# Reduction coefficients of products of space-group irreps

## Conventions and statement

Let $G$ be a space group with elements $g=\{W_g|\mathbf v_g\}$, acting on positions as $\mathbf x\to W_g\mathbf x+\mathbf v_g$ with orthogonal $W_g$. Its lattice translations $\{1|\mathbf t\}$ form the normal subgroup $T$. We make $G$ finite by periodic boundary conditions on a supercell that has the full point symmetry and admits the wave vectors considered. Representations are complex and unitary, and "irrep" means irreducible representation.

A vector has wave vector $\mathbf k$ if $\{1|\mathbf t\}$ multiplies it by $e^{-i\mathbf k\cdot\mathbf t}$. Two wave vectors are equivalent, written $\equiv$, if they differ by a reciprocal-lattice vector $\mathbf K$. The inequivalent vectors $W_g\mathbf k$ are the arms of the star of $\mathbf k$. The little group $G_{\mathbf k}$ consists of all $g$ with $W_g\mathbf k\equiv\mathbf k$, and it contains $T$. A small irrep $m$, with character $\chi_m$, is an irrep of $G_{\mathbf k}$ whose vectors have wave vector $\mathbf k$. By the induction theorem for space groups, a small irrep induces an irrep ${}^*\mathbf k(m)$ of $G$, and every irrep of $G$ arises in this way.

**Theorem.** The product ${}^*\mathbf k(m)\otimes{}^*\mathbf k'(m')$ contains ${}^*\mathbf k''(m'')$ only if there are elements $a,b$ of $G$ with

$$W_a\mathbf k+W_b\mathbf k'=\mathbf k''+\mathbf K.\tag{1}$$

Call a pair of cosets $p=(aG_{\mathbf k},\,bG_{\mathbf k'})$ admissible if it satisfies (1). The little groups of the three wave vectors $W_a\mathbf k$, $W_b\mathbf k'$ and $\mathbf k''$ have the intersection

$$N_p=aG_{\mathbf k}a^{-1}\cap bG_{\mathbf k'}b^{-1}\cap G_{\mathbf k''}.\tag{2}$$

The multiplicity of ${}^*\mathbf k''(m'')$, called its reduction coefficient, is

$$n=\sum_{[p]}\frac1{|N_p/T|}\sum_{g\in N_p/T}\chi_m(a^{-1}ga)\,\chi_{m'}(b^{-1}gb)\,\chi_{m''}(g)^*.\tag{3}$$

The inner sum takes one element from each coset of $T$ in $N_p$. The outer sum takes one admissible pair from each orbit of $G_{\mathbf k''}$. These orbits correspond one to one to the double cosets $G_{\mathbf k''}\,a\,G_{\mathbf k}$ for which $\mathbf k''-W_a\mathbf k$ is equivalent to an arm of the star of $\mathbf k'$. The theorem holds for symmorphic and nonsymmorphic groups.

**Application.** In a cubic perovskite ABO$_3$ with the origin on B, the antiphase octahedral tilts span $R(T_{1g})$ and the in-phase tilts span $M(A_{2g})$, in the notation defined before Problem 6. Their product is

$$R(T_{1g})\otimes M(A_{2g})=X(A_{1g})\oplus X(E_g).\tag{4}$$

The two kinds of tilt together couple linearly to displacements of the A cations at $X$, through two independent invariants. They have no such coupling to displacements of the B cations.

## Proof of the theorem

### Problem 1. The arms of an induced irrep

Let $U$ carry the small irrep $m$, so that ${}^*\mathbf k(m)$ is carried by $V=\bigoplus_a aU$, with one $a$ from each left coset of $G_{\mathbf k}$. Show that the block $aU$ has wave vector $W_a\mathbf k$, that its stabiliser is $aG_{\mathbf k}a^{-1}$, and that an element $g$ of this stabiliser has the trace $\chi_m(a^{-1}ga)$ on the block.

**Solution.** The multiplication rule $\{W|\mathbf v\}\{W'|\mathbf v'\}=\{WW'|\mathbf v+W\mathbf v'\}$ gives

$$a^{-1}\{1|\mathbf t\}a=\{1|W_a^{-1}\mathbf t\}.\tag{5}$$

For $u$ in $U$ it follows that

$$\{1|\mathbf t\}\,au=e^{-i\mathbf k\cdot W_a^{-1}\mathbf t}\,au=e^{-i(W_a\mathbf k)\cdot\mathbf t}\,au,$$

where the last step uses the orthogonality of $W_a$. Two elements $a$ and $\tilde a$ give equivalent wave vectors if and only if $a^{-1}\tilde a$ lies in $G_{\mathbf k}$. Cosets, blocks and arms therefore correspond one to one.

For any $g$ write $ga=\tilde ah$, with $\tilde a$ one of the chosen representatives and $h$ in $G_{\mathbf k}$. Then $g$ maps $aU$ onto $\tilde aU$. The block stays in place if and only if $\tilde a=a$, that is, if $h=a^{-1}ga$ lies in $G_{\mathbf k}$. The stabiliser is thus $aG_{\mathbf k}a^{-1}$, the little group of $W_a\mathbf k$. For its elements $g(au)=a(hu)$, so $g$ has the same matrix on $aU$ as $h$ has on $U$. Its trace is $\chi_m(a^{-1}ga)$.

### Problem 2. The wave-vector rule

Let $V'=\bigoplus_b bU'$ carry ${}^*\mathbf k'(m')$. Find the subspace $Y$ of $V\otimes V'$ that has wave vector $\mathbf k''$, and prove condition (1).

**Solution.** The product space is the direct sum of the blocks $V_p=aU\otimes bU'$, one for each pair of cosets. A translation acts on both factors, so the two phases of Problem 1 multiply, and $V_p$ has wave vector $W_a\mathbf k+W_b\mathbf k'$. Inequivalent wave vectors define different characters of $T$. Hence

$$Y=\bigoplus_{p\ \text{admissible}}V_p.\tag{6}$$

Every copy of ${}^*\mathbf k''(m'')$ contains nonzero vectors of wave vector $\mathbf k''$. If no pair is admissible, then $Y$ is zero and no copy exists. This proves (1).

### Problem 3. Descent to the little group

Abbreviate $G''=G_{\mathbf k''}$ and

$$f_p(g)=\chi_m(a^{-1}ga)\,\chi_{m'}(b^{-1}gb)\,\chi_{m''}(g)^*.$$

Show that

$$n=\frac1{|G''|}\sum_{p\ \text{admissible}}\ \sum_{g\in N_p}f_p(g).\tag{7}$$

**Solution.** The irrep ${}^*\mathbf k''(m'')$ is induced from $G''$. By Frobenius reciprocity for finite groups, its multiplicity in $V\otimes V'$ equals the multiplicity of the small irrep $m''$ in the restriction of $V\otimes V'$ to $G''$. Every copy of that small irrep has wave vector $\mathbf k''$ and so lies in $Y$.

An element $g$ of $G''$ maps the block of $p$ onto the block of $gp=(gaG_{\mathbf k},\,gbG_{\mathbf k'})$. If $p$ is admissible, so is $gp$, because $W_g$ preserves the reciprocal lattice and $W_g\mathbf k''\equiv\mathbf k''$. Thus $Y$ carries a representation of $G''$, with a character $\chi_Y$. The orthogonality of characters gives

$$n=\frac1{|G''|}\sum_{g\in G''}\chi_Y(g)\,\chi_{m''}(g)^*.$$

In a basis adapted to (6), a block that $g$ moves contributes nothing to the trace. By Problem 1, $g$ leaves $V_p$ in place if and only if it lies in both $aG_{\mathbf k}a^{-1}$ and $bG_{\mathbf k'}b^{-1}$. The stabiliser of $p$ in $G''$ is therefore the group $N_p$ of (2). The trace of a tensor product is the product of the traces, so

$$\chi_Y(g)=\sum_{p:\ g\in N_p}\chi_m(a^{-1}ga)\,\chi_{m'}(b^{-1}gb),$$

with $p$ restricted to admissible pairs. Inserting this and exchanging the sums over $g$ and $p$ gives (7).

### Problem 4. Orbits and double cosets

Show that the pairs in one orbit of $G''$ contribute equally to (7), so that

$$n=\sum_{[p]}\frac1{|N_p|}\sum_{g\in N_p}f_p(g).\tag{8}$$

Identify the orbits with double cosets.

**Solution.** The function $f_p$ does not depend on the coset representatives. Replacing $a$ by $ah$, with $h$ in $G_{\mathbf k}$, conjugates the argument of $\chi_m$ within $G_{\mathbf k}$ and leaves its value unchanged. The same holds for $b$.

Now take $h$ in $G''$. The pair $hp$ has the representatives $ha$ and $hb$, and its stabiliser is $N_{hp}=hN_ph^{-1}$. For $g$ in $N_p$ we have

$$(ha)^{-1}(hgh^{-1})(ha)=a^{-1}ga,$$

and likewise for $b$, while $\chi_{m''}(hgh^{-1})=\chi_{m''}(g)$. Hence $f_{hp}(hgh^{-1})=f_p(g)$, and the inner sum in (7) is constant on each orbit. By the orbit–stabiliser theorem the orbit of $p$ has $|G''|/|N_p|$ members. This factor cancels $|G''|$ in (7) and gives (8). Each term of (8) is a scalar product of two characters of $N_p$, so it is a non-negative integer.

In an admissible pair the first arm determines the second, since $W_b\mathbf k'\equiv\mathbf k''-W_a\mathbf k$. The pair is therefore labelled by the coset $aG_{\mathbf k}$ alone. The cosets in its orbit under $G''$ make up the double coset $G''aG_{\mathbf k}$. Such a double coset contributes a term when $\mathbf k''-W_a\mathbf k$ is equivalent to an arm of the star of $\mathbf k'$.

### Problem 5. Removing the translations

(a) Show that $f_p$ is constant on the cosets of $T$, and complete the proof of (3).

(b) Let $G$ be generated by $T$ and the twofold screw rotation $s=\{C_2|\mathbf c/2\}$. Here $\mathbf c$ is a primitive lattice vector along the axis, and the other two primitive vectors are perpendicular to it. Let $Z$ be the wave vector along the axis with $Z\cdot\mathbf c=\pi$. Show that the square of either irrep at $Z$ has zero wave vector and is odd under $s$.

**Solution.** (a) Replace $g$ by $\{1|\mathbf t\}g$. By (5), the first character in $f_p$ acquires the factor $e^{-i(W_a\mathbf k)\cdot\mathbf t}$, and the second acquires $e^{-i(W_b\mathbf k')\cdot\mathbf t}$. The conjugated third character acquires $e^{+i\mathbf k''\cdot\mathbf t}$. By (1) their product is

$$e^{-i(W_a\mathbf k+W_b\mathbf k'-\mathbf k'')\cdot\mathbf t}=e^{-i\mathbf K\cdot\mathbf t}=1.$$

The sum over $N_p$ in (8) is thus $|T|$ times a sum over coset representatives. With $|N_p|=|T|\,|N_p/T|$, equation (8) becomes (3). No step required the vectors $\mathbf v_g$ to vanish, so the theorem covers nonsymmorphic groups, with $a^{-1}ga$ and $b^{-1}gb$ evaluated as space-group elements including their translations.

(b) The little group of $Z$ is $G$. In a small irrep the translations are scalars and commute with the matrix of $s$, so the irrep is one-dimensional. From $s^2=\{1|\mathbf c\}$ we obtain $\chi(s)^2=-1$, hence $\chi(s)=\pm i$. At zero wave vector the same argument gives $\chi''(s)=\pm1$.

Since $Z+Z\equiv0$, there is one admissible pair, and $N_p/T$ is represented by the identity and $s$. Equation (3) gives

$$n=\tfrac12\left[1+(\pm i)^2\chi''(s)\right]=\tfrac12\left[1-\chi''(s)\right].$$

This is 1 for the irrep that is odd under $s$ and 0 for the even one.

## Tilts in a cubic perovskite

The model system is a perovskite gate oxide ABO$_3$ with a cubic reference structure of space group $Pm\bar3m$ and lattice constant $d$. Positions are given in units of $d$ and wave vectors in units of $2\pi/d$. The B cations occupy the integer points $\mathbf l$, the A cations the points $\mathbf l+(\frac12,\frac12,\frac12)$, and the oxygen atoms the points $\mathbf l+\frac12\mathbf e_j$, with $j=x,y,z$. All irrep labels refer to this origin on B.

The group consists of the elements $\{W|\mathbf t\}$, with integer $\mathbf t$ and with $W$ any of the 48 signed permutation matrices that form $O_h$. Its small irreps are $e^{-2\pi i\mathbf k\cdot\mathbf t}D(W)$, where $D$ is an irrep of the point group $G_{\mathbf k}/T$. We write $R(D)$, $M(D)$ and $X(D)$ for the induced irreps. Reversing a wave-vector component $\frac12$ gives an equivalent vector, so $W$ acts on the following stars through its permutation of the axes.

| Star | Arms | $G_{\mathbf k}/T$ |
|---|---|---|
| $\Gamma$ | $(0,0,0)$ | $O_h$ |
| $R$ | $(\frac12,\frac12,\frac12)$ | $O_h$ |
| $M$ | $M_x=(0,\frac12,\frac12)$, $M_y=(\frac12,0,\frac12)$, $M_z=(\frac12,\frac12,0)$ | $D_{4h}$ about axis $j$ for $M_j$ |
| $X$ | $X_j=\frac12\mathbf e_j$ | $D_{4h}$ about axis $j$ for $X_j$ |

The group $D_{4h}$ about $z$ consists of eight proper rotations and their products with the inversion. The rotations $C_4$ and $C_2$ are about $z$, the rotations $C_2'$ about $x$ and $y$, and the rotations $C_2''$ about the diagonals of the $xy$ plane. Even irreps (subscript $g$) have $\chi(-W)=\chi(W)$. Their odd partners (subscript $u$) agree with them on proper rotations and have $\chi(-W)=-\chi(W)$.

| Character | $1$ | $2C_4$ | $C_2$ | $2C_2'$ | $2C_2''$ |
|---|---|---|---|---|---|
| $A_{1g}$ | 1 | 1 | 1 | 1 | 1 |
| $A_{2g}$ | 1 | 1 | 1 | −1 | −1 |
| $B_{1g}$ | 1 | −1 | 1 | 1 | −1 |
| $B_{2g}$ | 1 | −1 | 1 | −1 | 1 |
| $E_g$ | 2 | 0 | −2 | 0 | 0 |
| $T_{1g}$ of $O_h$, restricted | 3 | 1 | −1 | −1 | −1 |

Here $T_{1g}$ is the axial-vector irrep, with character $\det W\,\operatorname{tr}W$. The character of $A_{2g}$ is $W_{zz}\det W$.

### Problem 6. The irreps of the tilts

Rotate each oxygen octahedron rigidly about its fixed centre by a small rotation vector $\boldsymbol\omega(\mathbf l)$. Show that, to first order in the angles, the shared corners permit the pattern

$$\omega_i(\mathbf l)=(-1)^{l_x+l_y+l_z}\left[\phi_i+(-1)^{l_i}\psi_i\right].\tag{9}$$

Show that the amplitudes $\phi_i$ span $R(T_{1g})$ and the amplitudes $\psi_i$ span $M(A_{2g})$.

**Solution.** The oxygen atom between $\mathbf l$ and $\mathbf l+\mathbf e_j$ belongs to two octahedra. The first moves it by $\frac d2\boldsymbol\omega(\mathbf l)\times\mathbf e_j$, and the second by $-\frac d2\boldsymbol\omega(\mathbf l+\mathbf e_j)\times\mathbf e_j$. The two displacements agree if

$$\left[\boldsymbol\omega(\mathbf l)+\boldsymbol\omega(\mathbf l+\mathbf e_j)\right]\times\mathbf e_j=0.$$

The component $\omega_i$ must therefore change sign at each step perpendicular to axis $i$, and it is unconstrained along that axis. Both terms of (9) meet this condition. Along axis $i$ the term $\phi_i$ alternates and is the antiphase tilt, while the term $\psi_i$ repeats and is the in-phase tilt.

A translation multiplies $\phi_i$ by $(-1)^{t_x+t_y+t_z}$ and $\psi_i$ by $(-1)^{t_x+t_y+t_z+t_i}$. Their wave vectors are thus $R$ and $M_i$. A point operation turns the axial field $\boldsymbol\omega(\mathbf l)$ into $(\det W)\,W\boldsymbol\omega(W^{-1}\mathbf l)$. It preserves the prefactor in (9) and permutes the factors $(-1)^{l_i}$ together with the axes, so

$$\boldsymbol\phi\to(\det W)\,W\boldsymbol\phi,\qquad\boldsymbol\psi\to(\det W)\,W\boldsymbol\psi.\tag{10}$$

The three $\phi_i$ share one wave vector and carry its small irrep $T_{1g}$. The three $\psi_i$ lie on different arms. The little group of $M_z$ multiplies $\psi_z$ by $W_{zz}\det W$, which is the small irrep $A_{2g}$.

### Problem 7. Two in-phase tilts

Show that the part of $M(A_{2g})\otimes M(A_{2g})$ belonging to the star of $M$ is $M(A_{2g})\oplus M(B_{2g})$. Show also that for the subgroup $Pm\bar3$, which retains the signed cyclic permutations, the sum (3) has two terms.

**Solution.** Take $\mathbf k=\mathbf k'=\mathbf k''=M_z$. Since $M_j+M_j\equiv\Gamma$, and two different arms add up to the third, the admissible pairs are $(M_x,M_y)$ and $(M_y,M_x)$. The rotation $C_4$ exchanges them, so they form one orbit. For the first pair, choose threefold rotations $a$ and $b$ that carry the $z$ axis to $x$ and to $y$.

The intersection (2) preserves each of the three axes. Hence $N_p/T$ is the group $D_{2h}$ of the eight diagonal matrices, which is half of the point group of $M_z$. On it

$$\chi_m(a^{-1}ga)\,\chi_{m'}(b^{-1}gb)=(W_{xx}\det W)(W_{yy}\det W)=W_{xx}W_{yy}.$$

This product is even under inversion, so the terms $W$ and $-W$ cancel for every odd irrep. It equals 1 on the identity and $C_2$, and −1 on both $C_2'$. For an even irrep, (3) gives

$$n=\tfrac14\left[\chi_{m''}(1)+\chi_{m''}(C_2)-2\chi_{m''}(C_2')\right].$$

The table yields $n=1$ for $A_{2g}$ and $B_{2g}$, and $n=0$ for the others. These two irreps have dimension 3 each. With the three blocks at $\Gamma$ they account for all nine dimensions of the product.

In $Pm\bar3$ the point group of each arm is $D_{2h}$, and none of its elements exchanges the two pairs. They now belong to two double cosets. Each contributes 1 for the small irrep with character $W_{xx}W_{yy}$, whose multiplicity is therefore 2.

### Problem 8. An antiphase tilt times an in-phase tilt

Prove (4), and find the products $\phi_i\psi_j$ that span each of its two irreps.

**Solution.** For each axis, $R+M_j\equiv X_j$. By (1), the product contains no star other than $X$. Take $\mathbf k=R$, $\mathbf k'=M_z$ and $\mathbf k''=X_z$. There is one admissible pair, with $a=b=1$ and $\mathbf K=(1,1,0)$, and $N_p/T$ is $D_{4h}$ about $z$.

The product of the characters $T_{1g}$ and $A_{2g}$ is even under inversion, so all odd irreps have $n=0$. On the five classes of the table its values are $3,1,-1,1,1$. For an even irrep the sum over 16 elements is twice the sum over the proper rotations, and (3) becomes

$$n=\tfrac18\left[3\chi_{m''}(1)+2\chi_{m''}(C_4)-\chi_{m''}(C_2)+2\chi_{m''}(C_2')+2\chi_{m''}(C_2'')\right].$$

| $m''$ | $8n$ | $n$ |
|---|---|---|
| $A_{1g}$ | $3+2-1+2+2$ | 1 |
| $A_{2g}$ | $3+2-1-2-2$ | 0 |
| $B_{1g}$ | $3-2-1+2-2$ | 0 |
| $B_{2g}$ | $3-2-1-2+2$ | 0 |
| $E_g$ | $6+0+2+0+0$ | 1 |

This proves (4). With three arms, $X(A_{1g})$ has dimension 3 and $X(E_g)$ has dimension 6, which together make up $3\times3$.

Arrange the products in the matrix $P_{ij}=\phi_i\psi_j$. A translation multiplies $P_{ij}$ by $(-1)^{t_j}$, so column $j$ belongs to the arm $X_j$. The two determinants in (10) cancel, and a point operation gives $P\to WPW^{\mathsf T}$. On the arm $X_z$, the entry $\phi_z\psi_z$ is invariant under $D_{4h}$. The pair $(\phi_x\psi_z,\phi_y\psi_z)$ has the character $W_{zz}(W_{xx}+W_{yy})$, which is that of $E_g$. The three diagonal entries, with tilts about the same axis, thus span $X(A_{1g})$. The six off-diagonal entries, with tilts about perpendicular axes, span $X(E_g)$.

### Problem 9. Coupling to cation displacements

Find all invariants that are linear in $\boldsymbol\phi$, in $\boldsymbol\psi$ and in a displacement of the A or B cations.

**Solution.** By Schur's lemma, an invariant pairs an irrep of the product (4) with its complex conjugate among the displacements. Both irreps in (4) have real matrices, so the displacement must itself belong to $X(A_{1g})$ or $X(E_g)$.

At the A sites $\sin\pi x_j=(-1)^{l_j}$. The general A displacement with wave vectors in the star of $X$ is therefore

$$u_i(\mathbf x)=\sum_j\xi_{ij}\sin\pi x_j.\tag{11}$$

A point operation turns this polar field into $W\mathbf u(W^{-1}\mathbf x)$. Since the sine is odd, the three sines transform under signed permutations as the coordinates do, and $\xi\to W\xi W^{\mathsf T}$. A translation multiplies $\xi_{ij}$ by $(-1)^{t_j}$. Thus $\xi$ transforms like $P$ and contains each irrep of (4) once. The matrices are real and orthogonal, so the two invariants are the scalar products

$$J_\parallel=\sum_j\xi_{jj}\,\phi_j\psi_j,\qquad J_\perp=\sum_{i\ne j}\xi_{ij}\,\phi_i\psi_j.\tag{12}$$

At the B sites the corresponding pattern is $\cos\pi x_j=(-1)^{l_j}$. The cosine is even, so the inversion reverses every B displacement at $X$. These displacements belong to odd irreps, whose reduction coefficients vanish by Problem 8. They form no invariant of the required kind.

### Problem 10. Displacements induced by combined tilts

Hold the tilts fixed and let the A cations relax in the model energy per cubic cell

$$F=\frac{\kappa_\parallel}2\sum_j\xi_{jj}^2+\frac{\kappa_\perp}2\sum_{i\ne j}\xi_{ij}^2-\lambda_\parallel J_\parallel-\lambda_\perp J_\perp,$$

with positive stiffnesses $\kappa_\parallel$ and $\kappa_\perp$. Find the displacements and the energy at the minimum. Evaluate them for two patterns:

- pattern I, with $\boldsymbol\phi=(\phi_0,\phi_0,0)$ and $\boldsymbol\psi=(0,0,\psi_0)$;
- pattern II, with $\boldsymbol\phi=(0,0,\phi_0)$ and $\boldsymbol\psi=(\psi_0,\psi_0,0)$.

Take $\phi_0$ = 0.15 rad and $\psi_0$ = 0.12 rad, with the assumed model parameters $\kappa_\perp$ = 2 eV/Å² and $\lambda_\perp$ = 10 eV/Å.

**Solution.** By (12), $F$ is a sum of independent parabolas in the nine $\xi_{ij}$. Their minima lie at

$$\xi_{jj}=\frac{\lambda_\parallel}{\kappa_\parallel}\phi_j\psi_j,\qquad\xi_{ij}=\frac{\lambda_\perp}{\kappa_\perp}\phi_i\psi_j\quad(i\ne j),$$

where the energy is

$$F_{\min}=-\frac{\lambda_\parallel^2}{2\kappa_\parallel}\sum_j\phi_j^2\psi_j^2-\frac{\lambda_\perp^2}{2\kappa_\perp}\sum_{i\ne j}\phi_i^2\psi_j^2.\tag{13}$$

The displacement vanishes if either kind of tilt is absent, and it reverses when either $\boldsymbol\phi$ or $\boldsymbol\psi$ is reversed.

In both patterns the two kinds of tilt are about perpendicular axes, so the $X(A_{1g})$ amplitudes vanish. Two $X(E_g)$ amplitudes take the value $\xi_0=\lambda_\perp\phi_0\psi_0/\kappa_\perp$, which is 0.0900 Å in the model.

In pattern I these are $\xi_{xz}$ and $\xi_{yz}$, both on the arm $X_z$. Equation (11) gives

$$\mathbf u=\xi_0\,(-1)^{l_z}(\mathbf e_x+\mathbf e_y).$$

Successive A layers normal to $z$ shift in opposite senses along $[110]$, each by $\sqrt2\,\xi_0$ = 0.127 Å.

In pattern II the amplitudes are $\xi_{zx}$ and $\xi_{zy}$, on the arms $X_x$ and $X_y$, and

$$\mathbf u=\xi_0\left[(-1)^{l_x}+(-1)^{l_y}\right]\mathbf e_z.$$

The A columns with odd $l_x+l_y$ stay in place. The others shift up or down along $z$ by $2\xi_0$ = 0.180 Å.

In each pattern the mean displacement is zero and the mean square displacement is $2\xi_0^2$. By (13), the relaxation in the $X(E_g)$ part of the product of the $R$ and $M$ tilts lowers the model energy of both patterns by the same amount, $\lambda_\perp^2\phi_0^2\psi_0^2/\kappa_\perp$ = 16.2 meV per cubic cell.

Compared with the antiphase tilt alone, which leaves the energy minimum at zero displacement, the two tilts together move the minimum to $\xi_0$ = 0.0900 Å and lower it by 16.2 meV per cubic cell. The figure shows the energy of either pattern, $F=\kappa_\perp\xi^2-2\lambda_\perp\phi_0\psi_0\,\xi$, against the common value $\xi$ of its two $X(E_g)$ amplitudes, for $\phi_0$ = 0.15 rad, $\psi_0$ = 0.12 rad and the assumed $\kappa_\perp$ and $\lambda_\perp$. Reversing the in-phase tilt mirrors the parabola, so the minimum lies at $-\xi_0$ with the same depth.

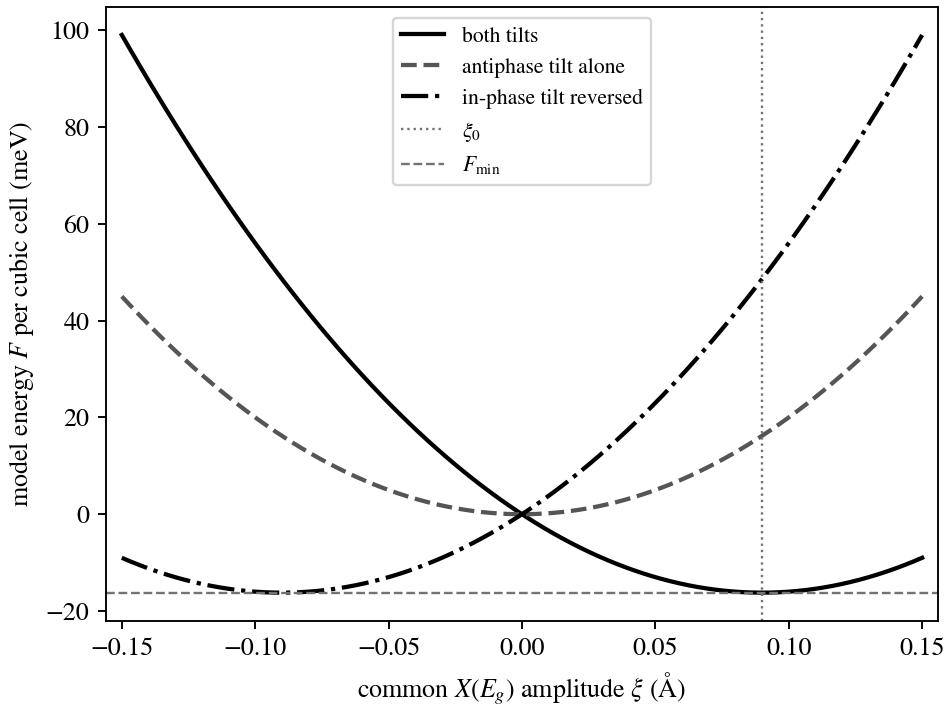

